# Stoichiometric breakthrough time of a dry bed

Dear colleague,

The stoichiometric breakthrough time of your sodium fluoride bed follows from counting moles. With $q_b$ the moles of HF that a unit volume of bed can bind, $L$ the bed length, $u$ the superficial gas velocity and $c_0$ the HF concentration in the feed, a sharp front reaches the outlet at

$$t_s=\frac{q_bL}{u\,c_0},\qquad\text{and it moves at}\qquad w=\frac{u\,c_0}{q_b},$$

when the HF held in the gas inside the bed is neglected. I derive both formulas below with that gas included, and then take the limit. After that I let the front spread, which shows what $t_s$ means when the outlet concentration rises gradually.

## Premises and conventions

The coordinate $z$ runs from the inlet, $z=0$, to the outlet, $z=L$. The bed has a constant cross-section $A$. The premises for the sharp front are these.

1. **Bed.** The capacity $q_b$ is uniform and refers to the whole bed volume, pellets and voids together. At $t=0$ neither the solid nor the gas in the bed contains HF.
2. **Feed.** From $t=0$ on, gas enters with constant $c_0$ and $u$. The superficial velocity is the volume flow divided by the full cross-section $A$, at the temperature and pressure of the bed, which are uniform and constant. HF enters by flow alone, so its molar flux is $u c_0$.
3. **Uptake.** HF is bound by the pellets, stays bound, and is neither produced nor consumed in any other way.
4. **Sharp front.** At time $t$ a plane at $z=s(t)$ divides the bed. Behind it, the solid is loaded to $q_b$ and the gas has concentration $c_0$. Ahead of it, both solid and gas are free of HF.

Let $\varepsilon$ be the gas-filled fraction of the volume of the spent bed, pores in the pellets included. The spent part then holds $q_b+\varepsilon c_0$ moles of HF per unit bed volume. The second term is the gas hold-up.

## The front from a mole balance

Up to time $t$ the feed has delivered $A u c_0 t$ moles of HF. As long as $s<L$, the gas at the outlet lies ahead of the front and carries no HF. Everything delivered is therefore still in the bed, in the length $s$ behind the front:

$$A\,u\,c_0\,t=A\,s(t)\,(q_b+\varepsilon c_0).$$

Solving for $s$ gives a straight line in time,

$$s(t)=\frac{u\,c_0}{q_b+\varepsilon c_0}\,t .$$

The gas velocity ahead of the front does not enter the balance, because the gas there carries no HF. The loss of gas volume by uptake therefore needs no correction, provided $u$ is the velocity at the inlet.

A balance at the front itself gives the same speed. Seen from a plane that moves at speed $w_\varepsilon$, HF arrives from behind at the rate $(u-\varepsilon w_\varepsilon)c_0$ per unit area, since part of the HF supplied fills the gas space that the advancing plane leaves behind it. The fresh solid that the plane sweeps over binds $q_b w_\varepsilon$. Equating the two,

$$(u-\varepsilon w_\varepsilon)\,c_0=q_b\,w_\varepsilon
\quad\Longrightarrow\quad
w_\varepsilon=\frac{u\,c_0}{q_b+\varepsilon c_0}.$$

Breakthrough is the moment at which $s=L$:

$$t_\varepsilon=\frac{(q_b+\varepsilon c_0)L}{u\,c_0}=\frac{q_bL}{u\,c_0}+\frac{\varepsilon L}{u}.$$

The first term is the time needed to load the solid. The second is the time needed to supply the HF in the gas spaces. Their ratio is $\varepsilon c_0/q_b$, so

$$\frac{t_\varepsilon}{t_s}=1+\frac{\varepsilon c_0}{q_b}.$$

Neglecting hold-up means taking $\varepsilon c_0/q_b\to0$. In this limit $t_\varepsilon/t_s\to1$ and $w_\varepsilon/w\to1$, which gives the two formulas at the head of this letter. They satisfy $w\,t_s=L$.

## Which capacity and which velocity

The capacity and the velocity must refer to matching volumes and areas. If $\varepsilon_i$ is the open fraction between the pellets and $q_p$ the capacity per pellet volume, then

$$q_b=(1-\varepsilon_i)\,q_p .$$

The mean velocity in the open spaces is $v=u/\varepsilon_i$. Putting $v$ in place of $u$ in the formula for $t_s$ would multiply the time by $\varepsilon_i$, and so make it too short.

For sodium fluoride I take as a premise that the uptake is

$$\mathrm{NaF+HF\longrightarrow NaHF_2},$$

one HF per formula unit of NaF. Let $\rho_b$ be the mass of fresh pellets per unit bed volume, $M$ the molar mass of NaF, and $X$ the fraction of the NaF that has reacted when the bed is spent. A unit bed volume contains $\rho_b/M$ moles of NaF, of which the fraction $X$ binds HF. Hence

$$q_b=\frac{X\rho_b}{M}.$$

For the feed I treat the gas as ideal and HF as single molecules. With mole fraction $y_0$, pressure $P$ and temperature $T$,

$$c_0=\frac{y_0P}{RT}.$$

If $\dot n$ is the total molar flow of the feed, then $A u c_0=y_0\dot n$, and

$$t_s=\frac{q_b\,AL}{y_0\,\dot n}.$$

This is the capacity of the bed in moles divided by the HF supplied per unit time. At fixed $q_b$ and fixed HF supply, the time depends on the bed volume $AL$ and not on its shape. At fixed $q_b$, $y_0$ and $\dot n$, pressure and temperature drop out, because $u$ and $c_0$ change in inverse proportion.

## What $t_s$ means when the front is spread

Now drop premise 4 and let the gas concentration $c(z,t)$ and the loading $q(z,t)$ vary smoothly, with $0\le q\le q_b$. I keep the neglect of hold-up and of HF transport other than by flow. I add the premise that the feed is dilute enough for $u$ to be treated as constant along the bed. In a slice of bed, the HF lost by the gas is gained by the solid:

$$u\,\frac{\partial c}{\partial z}=-\frac{\partial q}{\partial t}.$$

Integrate over the bed and from time 0 to $t$. With $c_{\rm out}(t)=c(L,t)$ and an initially empty solid,

$$u\int_0^t\left[c_0-c_{\rm out}(t')\right]dt'=\int_0^L q(z,t)\,dz .$$

Two consequences follow without any rate law.

**The area rule.** If the bed is eventually loaded to $q_b$ everywhere, the right side tends to $q_bL$ as $t\to\infty$. Division by $u c_0$ gives

$$\int_0^\infty\left[1-\frac{c_{\rm out}(t)}{c_0}\right]dt=\frac{q_bL}{u\,c_0}=t_s .$$

So $t_s$ is the area between the feed level and the measured outlet curve, both divided by $c_0$. You can obtain $q_b$ from a recorded breakthrough curve in this way, even when the curve has no sharp step.

**An upper bound.** Suppose the outlet has stayed at or below a fraction $\varphi<1$ of the feed concentration up to time $t$. The left side of the balance is then at least $(1-\varphi)u c_0t$, while the right side is at most $q_bL$. Therefore

$$t\le\frac{t_s}{1-\varphi}.$$

For a completely clean outlet, $\varphi=0$, the bound is $t_s$ itself. Under these premises, no improvement in the uptake rate can keep the outlet clean beyond $t_s$.

## How early a spread front leaks

To learn how far before $t_s$ a given leak appears, a rate law is needed. I take as a model

$$\frac{\partial q}{\partial t}=k\,c\,(q_b-q),$$

with a constant $k$. The rate is proportional to the HF concentration and to the capacity still free. Introduce the scaled variables

$$x=\frac{kq_bz}{u},\qquad \tau=kc_0t,\qquad C=\frac{c}{c_0},\qquad F=1-\frac{q}{q_b},$$

where $F$ is the free fraction of the capacity. The slice balance and the rate law become

$$\frac{\partial C}{\partial x}=\frac{\partial F}{\partial\tau},\qquad \frac{\partial F}{\partial\tau}=-C\,F .$$

The first equation is the condition for a function $G(x,\tau)$ to exist with

$$C=\frac{\partial G}{\partial\tau},\qquad F=\frac{\partial G}{\partial x}.$$

The second equation then reads

$$\frac{\partial^2G}{\partial x\,\partial\tau}+\frac{\partial G}{\partial x}\frac{\partial G}{\partial\tau}=0 .$$

Set $H=e^{G}$. Its mixed derivative is $e^G$ times the left side just written, so it vanishes, and $H$ is a function of $x$ plus a function of $\tau$. The two functions follow from the boundary values. Choose $G(0,0)=0$. At the inlet $C=1$, hence $G(0,\tau)=\tau$ and $H(0,\tau)=e^\tau$. At the start $F=1$, hence $G(x,0)=x$ and $H(x,0)=e^x$. Together,

$$H=e^\tau+e^x-1 .$$

Since $C=H^{-1}\partial H/\partial\tau$ and $F=H^{-1}\partial H/\partial x$,

$$C=\frac{e^\tau}{e^\tau+e^x-1},\qquad F=\frac{e^x}{e^\tau+e^x-1}.$$

**The front speed survives.** Let $x$ and $\tau$ grow at fixed difference $x-\tau$. Then

$$C\to\frac{1}{1+e^{x-\tau}},\qquad x-\tau=\frac{kq_b}{u}\,(z-wt),\qquad w=\frac{u\,c_0}{q_b}.$$

The spread front thus settles into a fixed shape that travels at the same speed $w$ as the sharp one. Its length scale is $u/(kq_b)$.

**The sharp front returns.** At the outlet $x$ has the value

$$N=\frac{kq_bL}{u}=kc_0t_s ,$$

and the outlet curve is

$$\frac{c_{\rm out}}{c_0}=\frac{1}{1+e^{kc_0(t_s-t)}-e^{-kc_0t}} .$$

For $k\to\infty$ at fixed $t>0$, this tends to 0 if $t<t_s$ and to 1 if $t>t_s$. The sharp front is the fast-uptake limit of the model, with its step at $t_s$.

**The time of a given leak.** Set $C=\varphi$ at the outlet, with $e^{-N}<\varphi<1$. Then $(1-\varphi)e^\tau=\varphi(e^N-1)$. Taking the logarithm and dividing by $kc_0$ gives

$$t_\varphi=t_s-\frac{1}{kc_0}\left[\ln\frac{1-\varphi}{\varphi}-\ln\left(1-e^{-N}\right)\right].$$

The lower limit on $\varphi$ is the outlet level at $t=0$, when the whole bed is fresh. Multiplying the lead time $t_s-t_\varphi$ by $w$ gives the length of bed whose capacity has to be held in reserve:

$$\ell_\varphi=w\,(t_s-t_\varphi)=\frac{u}{kq_b}\left[\ln\frac{1-\varphi}{\varphi}-\ln\left(1-e^{-N}\right)\right].$$

For $N\to\infty$ the last logarithm vanishes, and $\ell_\varphi$ no longer depends on $L$. The service time is then $(L-\ell_\varphi)/w$, so any further length of bed adds its full stoichiometric share.

## Numerical illustration: HF on sodium fluoride pellets

Take a bed of diameter 20 cm and length 60 cm at 373 K and 100000 Pa. The feed is 500 cm³/s, measured at these conditions, with an HF mole fraction of 0.01. The mass of one NaF formula unit is 41.988 amu. For the model bed I use an assumed packing density $\rho_b$ of 1000 kg/m³, an assumed final conversion $X$ of 0.5, and an assumed gas-filled fraction $\varepsilon$ of 0.5. The times below are therefore those of the model bed.

The quantities follow in order:

| Quantity | Formula | Value |
|---|---|---|
| superficial velocity | $u$ = volume flow$/A$ | 1.59 cm/s |
| feed concentration | $c_0=y_0P/(RT)$ | 0.322 mol/m³ |
| bed capacity | $q_b=X\rho_b/M$ | 1.19 × 10⁴ mol/m³ |
| front advance per day | $w=uc_0/q_b$ | 37.2 mm |
| stoichiometric time | $t_s=q_bL/(uc_0)$ | 387 h |

By $t_s$ the feed has delivered 224 mol of HF, which equals the capacity of the whole bed. The relative correction for hold-up, $\varepsilon c_0/q_b$, is 1.4 × 10⁻⁵. It lengthens the time by 18.8 s.

For the spread front, take an assumed rate constant $k$ of 100 cm³/(mol s) and a change-out limit at an outlet fraction $\varphi$ of 0.0001. Then $N$ is 44.9, and the limit is reached at $t_\varphi$ = 307 h. That is 79.3 h before $t_s$, and the reserve length $\ell_\varphi$ is 12.3 cm. With these parameters, a change-out planned for $t_s$ would come too late by that lead time.

Slower uptake spreads the outlet curve more widely than faster uptake, but about the same time $t_s$. The outlet fraction $c_{\rm out}/c_0$ is plotted against time for $k$ = 50, 100 and 200 cm³/(mol s), with $u$, $c_0$, $q_b$ and $L$ held at the values of the model bed. The curves cross at $t_s$ near half the feed concentration, and the rise there becomes steeper as $k$ increases.

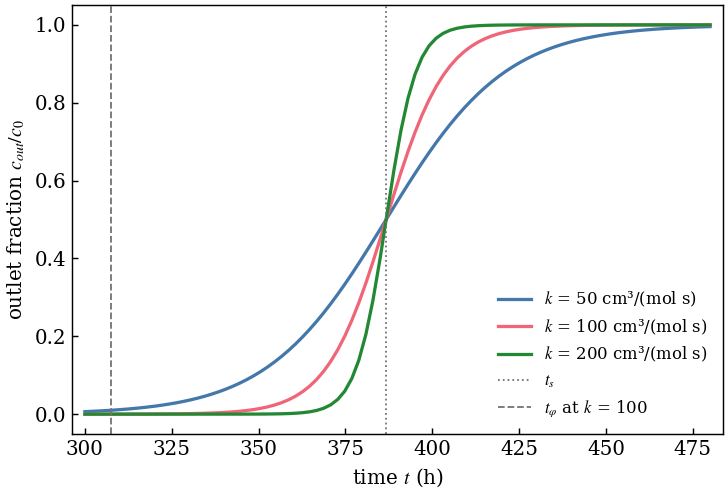

